Unconditional stability of a time-stepping scheme means that no error wave grows. It doesn't mean that short waves die out. The Crank-Nicolson method, applied to diffusion with a long time step, multiplies the shortest waves by a factor close to −1 at each step, so they persist and alternate in sign. A sudden change of composition contains such waves in abundance. The example is a model couple of two MnO pieces, with vacancy fractions 0.020 and 0.010, ideal contact and a rough, constant diffusion coefficient of 30 µm²/s. It is computed with 1 µm cells and forty steps of 1 s.

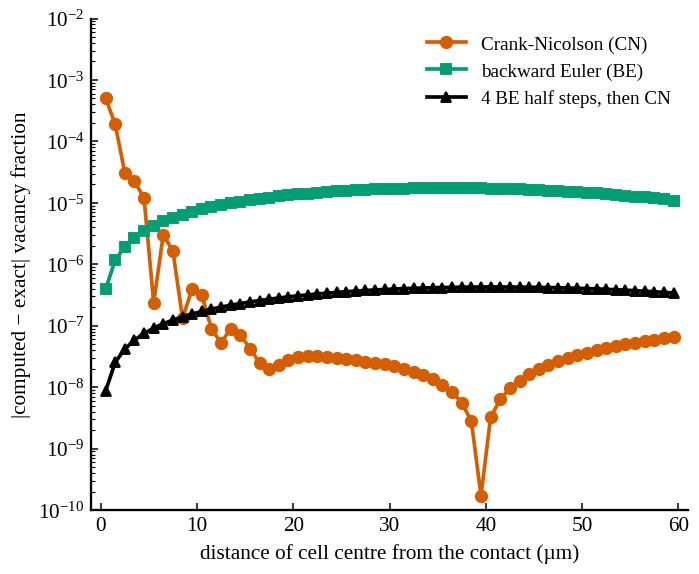

Which method is best depends on where one looks. Beyond about 5 µm, Crank-Nicolson (orange) is more accurate than backward Euler (teal), yet in the cell at the contact its error is about a thousand times larger. The sharp orange minimum near 40 µm is no region of special accuracy: the error changes sign there, which a plot of absolute values hides.

The contact error, $5\times10^{-4}$, is only 5% of the initial step, but it ruins the gradient. It has opposite signs on the two sides, so it contributes $1.0\times10^{-3}$ to the difference between the adjoining cells. The true difference is about $0.01\,h/\sqrt{4\pi Dt}=8\times10^{-5}$, with cell width $h$, diffusion coefficient $D$ and time $t$. At this even-numbered step the two add, making the gradient more than 13 times too steep; one step earlier it had the wrong sign.

The usual remedy replaces the first two steps by four backward Euler half steps (black), which almost erase the shortest waves. The largest error falls about a thousandfold. The price appears at the right: from about 11 µm outward, black lies above orange. Damping thus gives up some accuracy in the smooth region to obtain a usable gradient at the contact.